Flat phosphorus box from four implants with self-similar ranges

PROBLEM

A phosphorus box with concentration N₀ = 10¹⁸ cm⁻³ is to be implanted into silicon. Four energies are allowed. They form a geometric ladder from E₀ = 20 keV to E₃ = 200 keV.

The calculation uses a model with these premises:

• Depth x is measured inward from the surface, and all implanted ions stay at x > 0.
• The mean depth is R = βE, with an assumed slope β = 1.3 nm/keV.
• An implant of dose Q gives the concentration Q g(x/R)/R. The shape g(u), with u = x/R, is the same at every energy.
• The assumed shape is g(u) = k^k u^(k−1) exp(−ku)/Γ(k), with assumed k = 8.
• The profiles add, and the atoms do not move after implantation.

Find:

(a) the four doses;
(b) whether the concentration stays within 5 percent of N₀ from 30 nm to 120 nm;
(c) the concentration at x = R₃, the mean depth of the deepest implant.

The slope and the shape are assumed, so the answers belong to this model.

SOLUTION

Step 1. Read the shape

The integral of g from 0 to ∞ is 1, so the profile Q g(x/R)/R contains the dose Q. The mean of u is 1, which makes R the mean depth. The mean of u² is (k+1)/k, so the variance of u is 1/k and the relative straggle is 1/√k = 0.354.

Step 2. Replace four energies by a continuum

Let R run over all values from 0 to ∞, and let q(R) = dQ/dR be the dose per unit interval of mean depth. Its unit is cm⁻²/cm = cm⁻³, the unit of a concentration. Adding all profiles gives

N(x) = ∫ q(R) g(x/R) dR/R, with R from 0 to ∞.

Pause and predict: which function q(R) makes N independent of x?

Try a constant q. At fixed x, put u = x/R. Then dR/R = −du/u, and the minus sign reverses the limits:

N(x) = q ∫ g(u) du/u = qM, where M = ∫ g(u) du/u, with u from 0 to ∞.

The depth x has dropped out. The choice

dQ/dR = N₀/M

therefore gives N₀ at every x > 0, provided that M is finite.

Pause again: what must g do near u = 0?

If g(0) were a positive number, the integrand would behave as g(0)/u and M would diverge logarithmically. Here g(u)/u is proportional to u^(k−2) near zero, so M is finite for k > 1. The gamma integral gives

M = [k^k/Γ(k)] · Γ(k−1)/k^(k−1) = k/(k−1) = 1.14.

The required dose density is N₀/M = 8.75 × 10¹⁷ cm⁻³.

Step 3. Return to a ladder

Let R_j = R₀ r^j. Four energies have three steps between them, and R is proportional to E, so

r = (E₃/E₀)^(1/3) = 2.15, and ln r = 0.768.

Predict before reading on: should the four doses be equal?

The constant density in R gives dQ = (N₀/M) dR = (N₀/M) R d(ln R). A ladder has equal steps ln r in ln R, which suggests

Q_j = N₀ R_j ln(r)/M.

The doses are therefore unequal: each is r times the one before it.

To see what this choice achieves, continue the ladder to all integers j. With t = ln(x/R₀), its concentration is

N∞(x)/N₀ = (ln r/M) Σ_j g(exp(t − j ln r)).

Replacing x by rx shifts j by one and leaves the sum unchanged, so N∞ is periodic in ln x with period ln r. Now average over one period. The shifted pieces join into one integral over the whole line:

average of N∞/N₀ = (1/ln r)(ln r/M) ∫ g(e^s) ds = (1/M) ∫ g(u) du/u = 1.

Thus the dose formula gives N₀ as the average over ln x. What remains is a ripple about that average.

Step 4. Compute the doses

The mean depth of the first implant is

R₀ = 1.3 nm/keV × 20 keV = 26 nm = 2.60 × 10⁻⁶ cm.

Its dose is

Q₀ = 10¹⁸ cm⁻³ × 2.60 × 10⁻⁶ cm × 0.768 / 1.14 = 1.75 × 10¹² cm⁻².

Predict the next dose by multiplying by r, then compare with the list:

j = 0: E = 20 keV, R = 26 nm, Q = 1.75 × 10¹² cm⁻²
j = 1: E = 43.1 keV, R = 56.0 nm, Q = 3.76 × 10¹² cm⁻²
j = 2: E = 92.8 keV, R = 121 nm, Q = 8.10 × 10¹² cm⁻²
j = 3: E = 200 keV, R = 260 nm, Q = 1.75 × 10¹³ cm⁻²

The total dose is 3.11 × 10¹³ cm⁻². Since each profile has unit area per unit dose, this is also the integral of the finished concentration over depth.

Step 5. Find the ripple

A periodic function calls for a Fourier series. Its angular frequencies in t are ω_m = 2πm/ln r, with m an integer. Can you predict which integral gives the coefficients?

The same joining of shifted pieces works, because exp(−iω_m t) is unchanged when t shifts by ln r. The coefficient of exp(iω_m t) in N∞/N₀ is

c_m = (1/M) ∫ g(u) u^(−1−iω_m) du, with u from 0 to ∞.

For the assumed shape, the gamma integral gives

c_m = k^(iω_m) Γ(k−1−iω_m)/Γ(k−1).

For m = 0 this is 1, the average found above. The terms m and −m combine into one cosine of amplitude

A_m = 2 |Γ(k−1−iω_m)|/Γ(k−1), for m ≥ 1.

With ω₁ = 8.19, the first amplitude is A₁ = 2.79 percent of N₀. The second is A₂ = 4.32 × 10⁻⁴ percent. The sum of the amplitudes up to m = 6 is B = 2.79 percent, and carrying the sum to m = 12 leaves the printed figures unchanged. The infinite ladder therefore stays within B of N₀.

Step 6. Remove the implants that are not there

The real set has j = 0 to 3. Its concentration is N∞ minus the contributions of all other rungs. Those contributions are positive, so the real set lies below the infinite ladder.

Where in the window are the missing contributions largest? Make a prediction from the slope of g:

g′(u) = g(u) [(k−1)/u − k].

The shape rises up to u = (k−1)/k = 0.875 and falls beyond it.

For the first missing shallow rung, j = −1, the value of u at 30 nm is 2.49. This lies on the falling side. Shallower rungs have still larger u, so the missing shallow part is largest at the left end of the window. There it is 0.303 percent of N₀.

For the first missing deep rung, j = 4, the value of u at 120 nm is 0.214. This lies on the rising side. Deeper rungs have still smaller u, so the missing deep part is largest at the right end. There it is 0.844 percent of N₀.

These sums run down to j = −5 and up to j = 10. Extending them to −7 and 14 leaves the printed figures unchanged.

Adding the ripple bound and the two missing parts gives, everywhere in the window,

|N/N₀ − 1| ≤ 2.79 percent + 0.303 percent + 0.844 percent = 3.93 percent.

This is below the allowed 5 percent, so the box meets the requirement.

Direct addition of the four profiles gives these sample values:

x = 30 nm: N = 1.00 × 10¹⁸ cm⁻³, N/N₀ = 1.004
x = 60 nm: N = 1.02 × 10¹⁸ cm⁻³, N/N₀ = 1.021
x = 90 nm: N = 9.81 × 10¹⁷ cm⁻³, N/N₀ = 0.981
x = 120 nm: N = 1.02 × 10¹⁸ cm⁻³, N/N₀ = 1.019

Step 7. Look at the deep edge

One last prediction: does the concentration still equal N₀ at the mean depth of the deepest implant?

At x = R₃ = 260 nm, the four profiles add to

N(R₃) = 7.66 × 10¹⁷ cm⁻³, or 0.766 N₀.

The infinite ladder would give 1.028 N₀ at the same depth. More than nine tenths of the difference comes from the missing rung j = 4. That rung has the energy r⁴E₀ = 431 keV, above the given upper limit. With these doses, the flat region thus ends before R₃.

The four implants form peaks of the same shape and height, shifted by equal steps along the logarithmic depth axis, and their sum stays close to N₀ throughout the window from 30 nm to 120 nm but has dropped clearly below it at R₃. The curves show the concentration divided by N₀ against depth, for the four doses found above with k = 8 and β = 1.3 nm/keV.

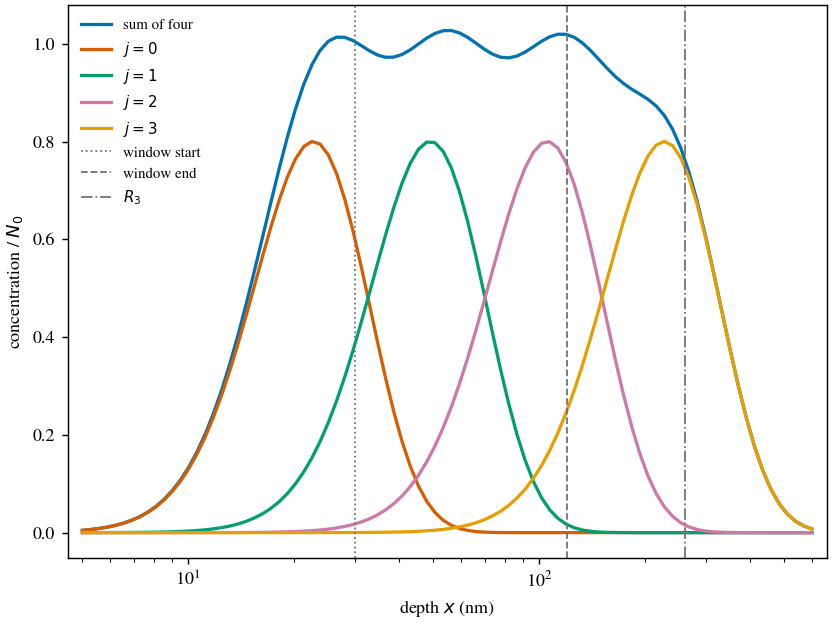

ANSWERS

(a) In order of rising energy, the doses are 1.75 × 10¹², 3.76 × 10¹², 8.10 × 10¹² and 1.75 × 10¹³ cm⁻².

(b) Yes. From 30 nm to 120 nm the deviation from N₀ is at most 3.93 percent.

(c) At 260 nm the concentration is 7.66 × 10¹⁷ cm⁻³.